# Compensated semimetal: the assumption of a parabolic electron band

## Statement

Let $N_e$ electron ellipsoids and $N_h$ hole ellipsoids overlap in energy by $\Delta$. With parabolic bands, compensation gives

$$\frac{E_e^{0}}{E_h^{0}}=r,\qquad r=\frac{m_h}{m_e}\left(\frac{N_h}{N_e}\right)^{2/3},\qquad E_e^{0}=\frac{r\Delta}{1+r},\qquad E_h^{0}=\frac{\Delta}{1+r}.$$

If the electron band instead follows the two-band Lax model with direct gap $E_g$, the first corrections in $1/E_g$ are

$$\frac{E_e-E_e^{0}}{E_e^{0}}\simeq-u,\qquad \frac{n-n_0}{n_0}\simeq\frac32\,ru=\frac32\,\frac{(E_e^{0})^2}{\Delta E_g},\qquad u=\frac{E_e^{0}}{(1+r)E_g}.$$

The Fermi level moves down towards the electron band edge, and the carrier density rises. To all orders in $1/E_g$,

$$E_e=gE_e^{0},\qquad n=n_0\,(1+rug^2)^{3/2},\qquad g=\frac{2}{1+\sqrt{1+4u}}.$$

**Conventions and premises.** The temperature is zero, there is no doping, and every state is doubly degenerate in spin. The Fermi energy $E_e>0$ is measured upwards from the electron band edge, and $E_h>0$ downwards from the hole band edge, so $E_e+E_h=\Delta$. The density $n$ is that of all electrons, equal to that of all holes. Momenta $p_i$ are measured from the centre of each ellipsoid along its principal axes. The masses $m_e$ and $m_h$ are the geometric means $(m_1m_2m_3)^{1/3}$ of the band-edge masses of one ellipsoid. The hole band stays parabolic throughout.

## Where the assumption enters

Write the electron dispersion as

$$\sum_i\frac{p_i^2}{2m_i}=\gamma(E).$$

At the Fermi energy this is an ellipsoid with semi-axes $\sqrt{2m_i\gamma}$. Its volume, times two for spin and divided by $h^3$, gives

$$n=N_e\,\frac{8\pi}{3h^3}\,(2\gamma)^{3/2}\sqrt{m_1m_2m_3}.$$

The parabolic assumption is the single replacement $\gamma(E)=E$. Equating the electron and hole densities then gives $E_e=rE_h$, and the overlap condition fixes both energies.

## Proof of the correction

**Dispersion.** Take two band edges at $\pm E_g/2$, each doubly degenerate, coupled by terms linear in momentum:

$$H=\begin{pmatrix}E_g/2&\mathbf w\cdot\boldsymbol\sigma\\ \mathbf w\cdot\boldsymbol\sigma&-E_g/2\end{pmatrix},\qquad w_i=p_i\sqrt{\frac{E_g}{2m_i}}.$$

Here $\boldsymbol\sigma$ are the Pauli matrices. The square of $H$ is $(E_g^2/4+w^2)$ times the unit matrix, and the trace of $H$ vanishes. The energies are therefore $\pm\sqrt{E_g^2/4+w^2}$, each twice. Setting the upper one equal to $E_g/2+E$ and squaring gives

$$\gamma(E)=E\left(1+\frac{E}{E_g}\right)=\sum_i\frac{p_i^2}{2m_i}.$$

For $E\ll E_g$ this reduces to the parabolic form, so the $m_i$ are the band-edge masses.

**Fermi level.** Equal densities now require

$$E_e\left(1+\frac{E_e}{E_g}\right)=r(\Delta-E_e).$$

Put $E_e=gE_e^{0}$ and divide by $r\Delta=(1+r)E_e^{0}$:

$$g+ug^2=1.$$

The positive root is the $g$ of the statement. To first order in $u$, the factor $g^2$ in the correction term may be set to 1, which gives $g\simeq1-u$. Since $0<g<1$ for $u>0$, the equation also shows $g=1-ug^2>1-u$: the first correction overstates the fall of the Fermi level.

**Density.** The holes are parabolic, so $n/n_0=(E_h/E_h^{0})^{3/2}$. From $E_h=\Delta-gE_e^{0}$ and $E_e^{0}=rE_h^{0}$,

$$\frac{E_h}{E_h^{0}}=1+r(1-g)=1+rug^2.$$

Raising this to the power $3/2$ gives the full result, and its linear term is $\tfrac32ru$. Because $r/(1+r)=E_e^{0}/\Delta$, this equals $\tfrac32(E_e^{0})^2/(\Delta E_g)$. ∎

**Role of compensation.** At a Fermi level held at $E_e^{0}$, the electron density would grow by the factor $(1+E_e^{0}/E_g)^{3/2}$, whose linear correction is $\tfrac32E_e^{0}/E_g$. The shift of the Fermi level leaves the fraction $E_e^{0}/\Delta$ of that correction.

## Size for three L electrons and one T hole

Consider a model semimetal of the bismuth kind, with three electron ellipsoids at L and one hole ellipsoid at T. All its parameters are assumed:

- overlap $\Delta$ = 40 meV and direct gap at L $E_g$ = 15 meV;
- electron band-edge masses 0.001, 0.3 and 0.005, in units of the free-electron mass;
- hole masses 0.06, 0.06 and 0.7, in the same units.

These give $r$ = 5.72 and $u$ = 0.338. The first correction lowers $E_e$ by 33.8 percent and raises $n$ by 290 percent. The full Lax result lowers $E_e$ by 21.1 percent and raises $n$ by 227 percent.

| Electron band | $E_e$ (meV) | $E_h$ (meV) | $n$ (cm$^{-3}$) |
|---|---|---|---|
| Parabolic | 34.0 | 5.96 | 1.05 × 10¹⁷ |
| With first correction | 22.5 | 17.5 | 4.08 × 10¹⁷ |
| Full Lax model | 26.9 | 13.1 | 3.43 × 10¹⁷ |

In the middle row each quantity is expanded separately to first order in $1/E_g$.

The correction to the density is larger than the parabolic density itself. The parabolic assumption therefore fails for this model as an estimate of $n$, although the Fermi energy $E_e$ changes by a smaller fraction. The difference comes from the hole pocket: both Fermi energies shift by the same amount, but $E_h^{0}$ is smaller than $E_e^{0}$ by the factor $r$.

How far does the parabolic assumption underestimate the carrier density as the direct gap changes? The plot shows $n/n_0$ against $E_g$, with the overlap held at 40 meV and all band-edge masses at their assumed values. The underestimate grows steadily as the gap narrows; the first correction follows the full Lax result closely at wide gaps, but clearly overshoots it at the assumed gap of 15 meV.

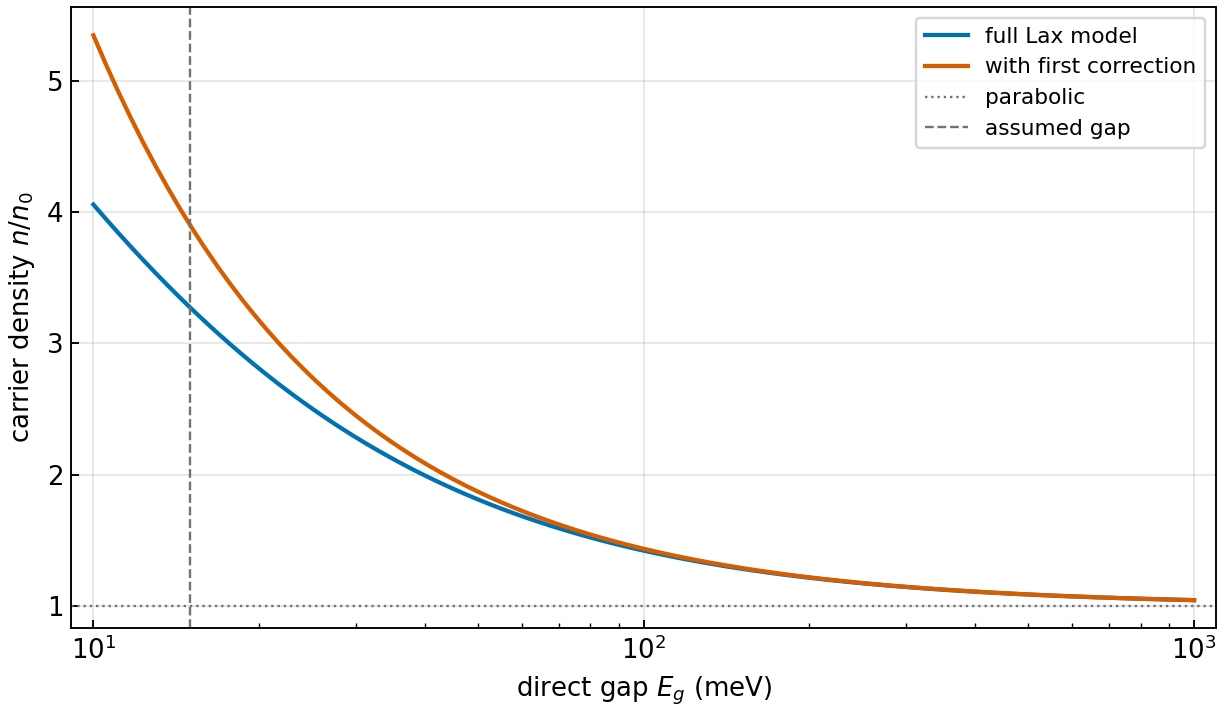

## When the expansion can be continued

The power series of the Fermi-level factor is

$$g=\sum_{k=0}^{\infty}(-1)^kC_ku^k,\qquad C_k=\frac{1}{k+1}\binom{2k}{k}.$$

The magnitudes of successive terms have the ratio

$$\frac{C_{k+1}u}{C_k}=\frac{2(2k+1)}{k+2}\,u\;\longrightarrow\;4u.$$

The series converges for $u<1/4$, that is, for

$$E_g>\frac{4E_e^{0}}{1+r}.$$

With the assumed overlap and masses this bound is 20.3 meV, which lies above the assumed gap. The series for $E_e$ then diverges, and adding higher terms does not repair the first correction. The closed form remains valid, because it solves the compensation condition without expansion. For this model the Fermi level is thus obtained from

$$E_e=\frac{2E_e^{0}}{1+\sqrt{1+4u}},$$

and the density follows from $E_h=\Delta-E_e$ in the parabolic hole formula.